SHEAR-ACTIVATED AGGREGATION OVER A COLLOIDAL BARRIER

1. Result

Two equal spheres of radius a sit close together in a sheared slurry. A repulsive barrier separates their loosely held state from bonded contact. Let k(G) be the rate, per loosely held pair, at which such pairs cross the barrier when the shear rate is G. If the flow drives the centres together with relative speed αGr at centre distance r, then to leading exponential order

k(G) = k(0) exp(x),  x = 6παηa²wG/(k_B T).   (1)

Here η is the viscosity that sets the drag, T the temperature, and w the distance from the potential minimum of the loose pair inward to the barrier top.

"Leading exponential order" has this meaning: the barrier height B grows large compared with k_B T, the surface gaps become small compared with a, and x is held fixed. In this limit k(G)/k(0) tends to exp(x).

2. Premises and conventions

P1. Each sphere has the Stokes drag coefficient 6πηa of an isolated sphere. Inertia and hydrodynamic interaction between the spheres are left out. In a concentrated slurry the other particles enter through η and through the potential of mean force, and both are taken as independent of G.

P2. The surface gap is h = r − 2a. Contact is h = 0, and a pair that reaches it is counted as aggregated.

P3. The line of centres lies in a narrow cone of directions and keeps its direction while the gap distribution relaxes. Within the cone the relative flow velocity along the line of centres is −αGr, with α > 0. The minus sign means approach.

P4. U(h) is the potential of mean force of the pair minus 2k_B T ln r. The logarithm accounts for the r² growth of the cone's cross-section, so that p(h) dh can be the number of pairs with gap between h and h + dh.

P5. U is smooth. For h > 0 it has one minimum, at h_m, and one maximum, at h_t < h_m. Both have non-zero curvature. Beyond h_m the potential rises so that the loose pair is confined. The barrier height is B = U(h_t) − U(h_m), the crossing distance is w = h_m − h_t, and U(0) < U(h_t).

P6. Both h_m and h_t are much smaller than a. It follows that w is much smaller than a.

P7. k(G) is counted per pair in the loose state. A change in the number of loose pairs caused by the flow is a separate factor in the total aggregation rate.

For simple shear with velocity (Gy, 0, 0), two centres whose separation makes the angle φ with the flow direction, in the plane of flow and gradient, have the relative radial velocity

Gr sin φ cos φ = (Gr/2) sin 2φ.

Its most negative value is −Gr/2, reached at φ = 3π/4. A pair on this compression axis therefore has α = 1/2.

3. Proof

Step 1: relative motion.

Let the potential push sphere 1 outward along the line of centres with force −U′. Sphere 2 feels the opposite force. Each force gives its sphere a velocity, relative to the fluid, of force/(6πηa). Subtracting the two velocities gives the contribution

−2U′/(6πηa) = −U′/ζ,  ζ = 3πηa.   (2)

The independent Brownian motions of the spheres add their diffusion coefficients:

D = 2k_B T/(6πηa) = k_B T/ζ.   (3)

With the flow included, and with the geometric term contained in U, the mean drift of the gap is

−U′(h)/ζ − αG(2a + h).   (4)

Step 2: the flow as a potential.

Along the fixed direction, the drift (4) equals −Φ′(h)/ζ with

Φ(h) = U(h) + ½ζαG(2a + h)².   (5)

This holds because differentiating the last term gives ζαG(2a + h). Between the minimum and the barrier top, the flow term falls by

½ζαG[(2a + h_m)² − (2a + h_t)²]
= ½ζαG w(4a + h_m + h_t)
= 6παηa²wG[1 + (h_m + h_t)/(4a)].   (6)

By P6 the bracket tends to 1. The work done by the flow is then Fw, with the constant force

F = 2aζαG = 6παηa²G,   (7)

and x = Fw/(k_B T). The factor 6 in x arises from the relative drag coefficient 3πηa and the centre distance 2a.

Step 3: the steady flux.

The number of pairs crossing a given gap inward per unit time is

K = D[dp/dh + pΦ′/(k_B T)]
= D exp(−Φ/k_B T) d/dh[p exp(Φ/k_B T)].   (8)

Keep the number of loose pairs constant by replacing each aggregated pair with a new one at h_m. Then K is constant for 0 < h < h_m and zero for h > h_m. Contact absorbs, so p(0) = 0. Integrating (8) from contact gives, for h ≤ h_m,

p(h) exp[Φ(h)/k_B T] = (K/D) ∫₀^h exp[Φ(h′)/k_B T] dh′.   (9)

For h > h_m the left side keeps its value at h_m, because the flux there is zero.

Step 4: the rate constant.

The integral in (9) gathers its value near the barrier top. Once h lies outside the barrier top, the part still missing from the integral up to h_m is exponentially small in B/(k_B T), relative to the whole. The left side of (9) is therefore constant throughout the basin to this order. The number of loose pairs is

N = (K/D) ∫₀^{h_m} exp(Φ/k_B T) dh × ∫_{h_t}^∞ exp(−Φ/k_B T) dh.   (10)

Close to h_t, where the left side of (9) does vary, the weight exp(−Φ/k_B T) is itself exponentially small compared with its value at the minimum. Since k = K/N,

k(G) = D / [∫₀^{h_m} exp(Φ/k_B T) dh × ∫_{h_t}^∞ exp(−Φ/k_B T) dh].   (11)

This is the Kramers rate for strongly damped motion.

Step 5: the effect of shear.

Introduce the scaled coordinate s = (h_m − h)/w. The minimum is at s = 0, the barrier top at s = 1, and contact at s_c = h_m/w > 1. Write

U = U(h_m) + B u(s),  u(0) = 0,  u(1) = 1,  β = B/(k_B T).   (12)

Measured from its value at the minimum, the flow term in (5), divided by k_B T, is

−x s[1 + (2h_m − ws)/(4a)],   (13)

which tends to −xs as the gaps become small compared with a. An additive constant in Φ cancels in (11), so

k(G) = D/(w² I_b I_m),   (14)

I_b = ∫₀^{s_c} exp[βu(s) − xs] ds,
I_m = ∫_{−∞}^1 exp[−βu(s) + xs] ds.   (15)

Now let β grow at fixed x and fixed shape u. Laplace's method applies, since each integrand has one dominant peak with non-zero curvature. The smooth factor that does not contain β may be taken at the peak:

I_b(x)/I_b(0) → exp(−x), because the peak is at s = 1;
I_m(x)/I_m(0) → 1, because the peak is at s = 0.

Equation (14) then gives

k(G)/k(0) = I_b(0)I_m(0)/[I_b(x)I_m(x)] → exp(x).   (16)

This is (1), and the proof is complete.

4. Consequences

In the limit of (1), ln k(G) is linear in G. The shear rate that raises k by the factor e is

G_e = k_B T/(6παηa²w).   (17)

At fixed w, doubling the radius multiplies the exponent by 4. The barrier height sets k(0) but cancels from the ratio k(G)/k(0).

5. Finite barriers: a cubic model

The first correction in 1/β can be found from the model shape

u(s) = 3s² − 2s³.   (18)

It has u(0) = 0, u(1) = 1, zero slope at both points, and curvatures 6 and −6. Evaluating the two integrals in (15) as Gaussians at x = 0 gives

I_b = exp(β) √[2π/(6β)],  I_m = √[2π/(6β)],

k(0) = [3βD/(πw²)] exp(−β).   (19)

With the linear flow term included, Φ/(k_B T) = βu − xs up to a constant. Put f = x/β. The stationary points satisfy

6s(1 − s) = f,  s = ½[1 ± √(1 − 2f/3)].   (20)

They are distinct for f < 3/2, that is, for Fw < 3B/2. Their separation is q = √(1 − 2f/3). The slope between them, divided by β, is 6(s − s₁)(s₂ − s), where s₁ < s₂ are the two roots. Its integral from s₁ to s₂ is q³, so the barrier under shear is

B(1 − 2f/3)^(3/2).   (21)

The curvature of u at each stationary point has the magnitude 6q. The Gaussian form of the rate therefore gives

k(G)/k(0) = q exp[β(1 − q³)].   (22)

For small f, the expansions are

q³ = 1 − f + f²/6 + …,
ln q = −f/3 + ….

Inserting f = x/β yields

ln[k(G)/k(0)] = x − x(x + 2)/(6β) + O(1/β²).   (23)

The relative corrections to the Gaussian integrals are themselves of order 1/β. Shear changes them at order 1/β², so they do not alter the term shown. The first term is the result (1). The second lowers the ratio, because the flow moves the minimum and the barrier top towards each other and flattens both.

6. Numerical illustration: concentrated silica under a pad asperity

Consider a model of a concentrated silica slurry sheared between a wafer and a pad asperity. The asperity slides at 1 m/s over a film 1000 nm thick, at 300 K. With plane Couette flow assumed in the film, the shear rate is

G = sliding speed/film thickness = 1.00 × 10⁶ 1/s.

The particle model has these assumed parameters:

Sphere radius: a = 25 nm
Viscosity that sets the drag: η = 0.002 Pa s
Gap at the barrier top: h_t = 1 nm
Crossing distance: w = 1 nm
Barrier height: B/(k_B T) = β = 20
Barrier shape: the cubic (18)

The minimum is then at h_m = h_t + w = 2 nm. The pair is taken on the compression axis, so α = 1/2.

Force and exponent. Equation (7) gives F = 1.18 × 10⁻¹¹ N. The exponent is

x = Fw/(k_B T) = 2.84.

Equation (1) then gives the shear enhancement

k(G)/k(0) = exp(x) = 17.2.

Rates. The relative diffusion coefficient is D = k_B T/(3πηa) = 8.79 × 10⁻¹² m²/s. From (19),

k(0) = 0.346 1/s,
k(G) = k(0) exp(x) = 5.95 1/s.

These are instantaneous rates per loose pair with its line of centres on the compression axis.

Check of the limit. Numerical integration of (15), with the full flow term (13) in place of −xs, gives k(G)/k(0) = 16.5. This includes both the finite barrier and the finite gap-to-radius ratio. For comparison, the finite-barrier term in (23) lowers the exponent by 0.115, while the bracket in (6) raises it by 0.0853.

G is varied in the plot of k(G)/k(0), which compares the limit (1) with the numerical integration at fixed T = 300 K, a = 25 nm, η = 0.002 Pa s, h_t = 1 nm, w = 1 nm and β = 20. The two curves nearly coincide at low shear rates, but at high shear rates the numerical result falls increasingly below the exponential. The vertical line marks the shear rate under the asperity, where the difference is still small.

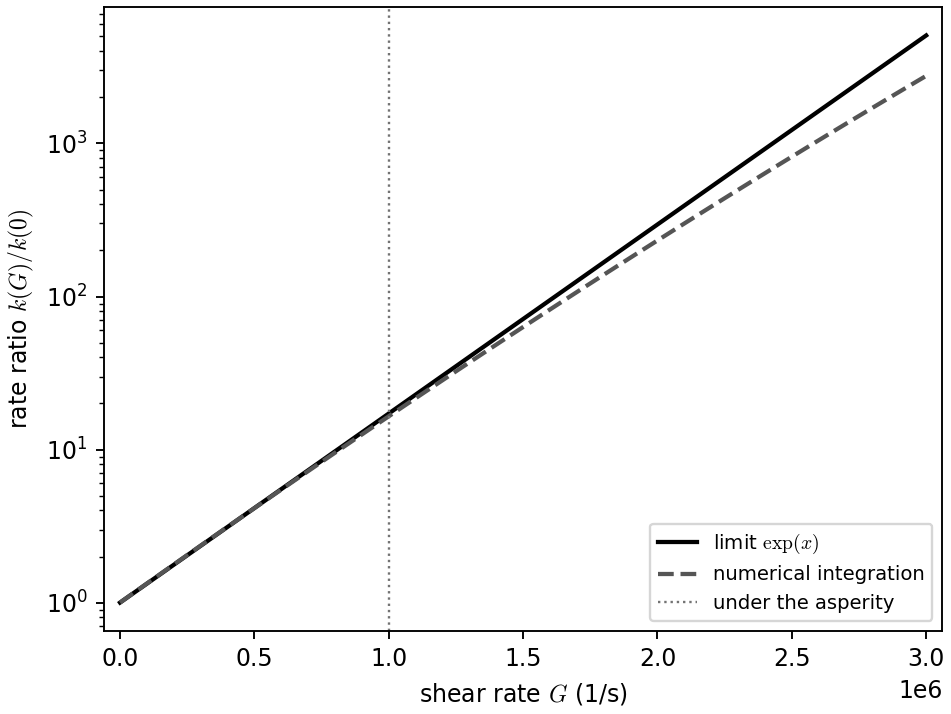

Check of the fixed direction. Near the minimum the curvature of U is 6B/w², so the gap relaxes in the time

τ = ζw²/(6B) = w²/(6βD) = 9.48 × 10⁻¹⁰ s.

The relative flow speed is at most Gr, so the flow turns the line of centres by at most Gτ = 9.48 × 10⁻⁴ rad in this time. Rotational diffusion at r ≈ 2a adds a mean-square angle 4Dτ/(2a)² = 1.33 × 10⁻⁵ rad². Both are below 0.01, consistent with P3.

For this model, the e-fold shear rate (17) is G_e = 3.52 × 10⁵ 1/s. The shear rate under the asperity exceeds it, and the aggregation rate of a compressed loose pair rises by the factor exp(G/G_e) = 17.2.